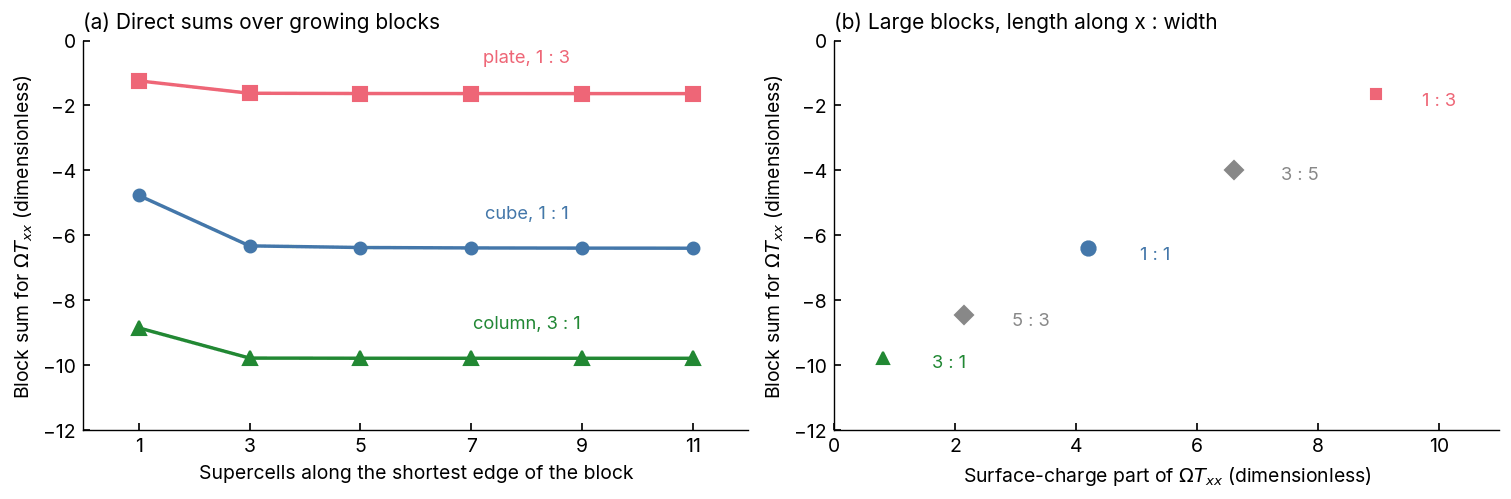

**Exercise**

A test dipole $p$ sits at the centre of a block of equal dipoles $p'$, one in each cubic supercell of volume $\Omega$. All point along $x$. The nearest $p'$ is displaced from $p$ by one third of a supercell edge along both $x$ and $y$. In Gaussian units their total interaction energy is $pp'T_{xx}$, and the figure shows direct sums of $\Omega T_{xx}$ for blocks of different shapes. The horizontal axis of panel (b) gives the part due to charges on the block's surface.

Estimate $\Omega T_{xx}$ for a large block

1. between ideal short-circuited electrodes, which cancel the field of the surface charges;
2. without electrodes, shaped as a plate many supercells thick along $x$ but vastly wider.

In which case do the dipoles $p'$ favour a test dipole parallel to them?

**Solution**

In panel (a) each curve becomes flat, but at its own level. Growth at fixed shape therefore doesn't remove the surface contribution: the charged area grows as the length squared, while the field of each charge falls as the inverse square.

**1.** The electrodes remove the surface part, so we need the value at zero on the horizontal axis of panel (b). The points lie on a straight line. From the green triangle to the red square, both coordinates rise by about 8.2, so the slope is 1. Continuing from the triangle, at about $(0.8, -9.8)$, to the vertical axis gives

$$\Omega T_{xx} \approx -9.8 - 0.8 = -10.6.$$

**2.** A very wide plate with polarization $P = p'/\Omega$ normal to its faces has the surface-charge field $-4\pi P$. Its surface part is thus $4\pi \approx 12.6$, beyond the right edge of the panel. On the same line,

$$\Omega T_{xx} \approx -10.6 + 12.6 = +2.0,$$

uncertain by one or two tenths from the reading.

A negative value lowers the energy of parallel dipoles, so $p'$ favours parallel alignment in case 1 and opposes it in case 2. Every block drawn is still on the favourable side; flattening the plate far enough reverses the sign.